# Censored Weibull slope: existence, limits, scaling

I stress low-k comb structures and remove survivors in batches at times fixed in advance. I assume independent Weibull lifetimes, survival $e^{-(t/\eta)^b}$, and exactly recorded failure times, with $r\ge1$ failures.

## Existence

$$\ln L=r\ln b-rb\ln\eta+(b-1)\sum_{\rm fail}\ln t-\sum_{\rm all}(t/\eta)^b$$

At fixed $b$ the maximum over $\eta$ is $\eta^b=\sum_{\rm all}t^b/r$. With $T$ the last removal time, $x=\ln(T/t)$ and $\Delta$ the failure mean of $x$, the remaining slope is

$$\frac{d\ln L}{db}=r\left[\frac1b+A(b)-\Delta\right],\qquad A=\frac{\sum_{\rm all}xe^{-bx}}{\sum_{\rm all}e^{-bx}} .$$

Since $A'=-V$, with $V\ge0$ the weighted variance of $x$, $1/b+A$ falls strictly from $\infty$ to $x_{\min}$. As $\Delta\ge x_{\min}$, there is exactly one finite root, the global maximum, unless all failures occur at the longest recorded time. Then $\Delta=x_{\min}$, $L$ keeps rising with $b$, and no finite estimate exists.

## Scaling

Rescaling all times by $c$ leaves $b$ unchanged and multiplies $\eta$ by $c$. I take $k$ survivors at $T$ and $q$ removed earlier at $x=s$. For $\Delta>0$, set $\beta=b\Delta$, $u=x/\Delta$, $\sigma=s/\Delta$:

$$\frac1\beta+A=1,\quad A=\frac{Q+q\sigma e^{-\beta\sigma}}{N},\quad N=k+P+qe^{-\beta\sigma},$$

where $P=\sum_{\rm fail}e^{-\beta u}$ and $Q=\sum_{\rm fail}ue^{-\beta u}$. From here $V$ is the weighted variance of $u$. A small change $\delta A$ at fixed $\beta$ shifts the root by $\delta A/D$, $D=\beta^{-2}+V$.

## Regimes

I take at least two distinct failure times, all before $T$, and $k\ge1$ except in the small-$k$ limit. Other parameters stay fixed.

- **Large $k$:** $\beta\simeq1+C/k$, $C=Q(1)+q\sigma e^{-\sigma}$. The correction equals the leading term at $k_\times=C$.
- **Small $k$** (continued to real $k$): $\beta\simeq\beta_0-kA_0/(N_0D_0)$, with index 0 at $k=0$.
- **Small $q$, or large $\sigma$:** $\beta\simeq\beta_1+qe^{-\beta_1\sigma}(\sigma-A_1)/(N_1D_1)$, with index 1 at $q=0$. The batch weight equals $N_1$ at $q_\times=N_1e^{\beta_1\sigma}$. At $\sigma=A_1$ the batch leaves the root unchanged; earlier removal raises it.
- **Small $\sigma$:** $\beta\simeq\beta_2+q\sigma(1+\beta_2A_2)/(N_2D_2)$, with index 2 at $\sigma=0$.
- **Large $q$, $\sigma<1$:** $A\to\sigma$, so with $\beta_s=1/(1-\sigma)$,
$$\beta\simeq\beta_s+\beta_s^2\,[Q-\sigma(k+P)]\,e^{\beta_s\sigma}/q,$$
with $P,Q$ at $\beta_s$.
- **Large $q$, $\sigma\ge1$:** $\beta$ diverges, so $P$ and $Q$ vanish exponentially and $qe^{-\beta\sigma}\simeq k(1-1/\beta)/(\sigma-1+1/\beta)$. For $\sigma>1$, with $\Lambda=\ln[q(\sigma-1)/k]$,
$$\beta\simeq\frac{\Lambda}{\sigma}+\frac{\sigma}{(\sigma-1)\Lambda}.$$
At the crossover $\sigma=1$, $\beta\simeq1+W(q/(ek))$, with $W$ the Lambert function.

Moving failures towards $T$ at fixed $u$ and $s$ sends $\Delta\to0$ and $\sigma\to\infty$: $b\simeq\beta_1/\Delta$ diverges, which connects to the case without an estimate. For $\Delta\to\infty$, $b\simeq\beta_2/\Delta$.

## Numbers

My made-up comb record has failures at 1500, 3000, 5000 and 7500 s, 6 removals at 2000 s and 10 at 10000 s.

| Quantity | Value |
|---|---|
| $\Delta$ | 1.02 |
| $\sigma$ | 1.58 |
| $\beta$ | 1.23 |
| $1+C/k$ | 1.32 |
| $\beta_1$ | 1.10 |
| $\beta_2$ | 1.07 |
| $A_1$ | 0.0937 |
| $k_\times$ | 3.16 |
| $q_\times$ | 66.1 |
| $b$ | 1.21 |
| $\eta$ | 2.54 × 10⁴ s |

Here $k>k_\times$ and $q<q_\times$. Since $\sigma>A_1$, the early batch raises the slope above its value without that batch.

All three curves of $\beta$ against $\sigma$ cross the no-batch value $\beta_1$ at $\sigma=A_1$, whatever the batch size. They are drawn for $q=$ 6, 20 and 60, with the failure times, $T$ and $k=$ 10 of the record held fixed. To the right of the crossing each curve rises to a maximum, higher for a larger batch, and then falls back towards $\beta_1$.

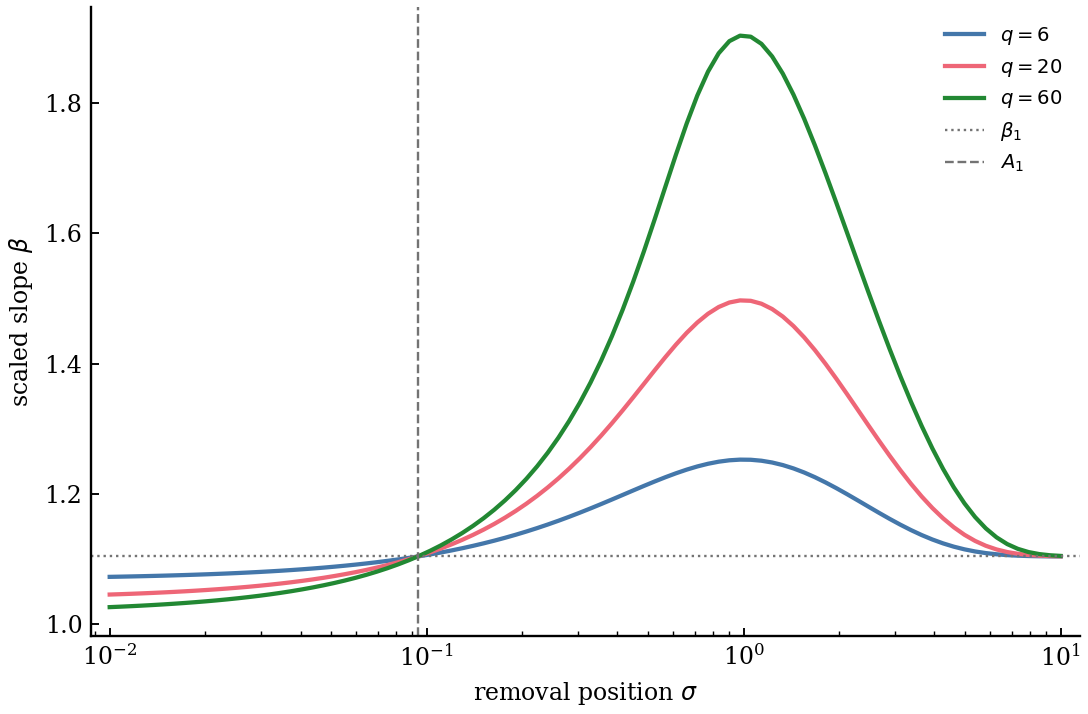

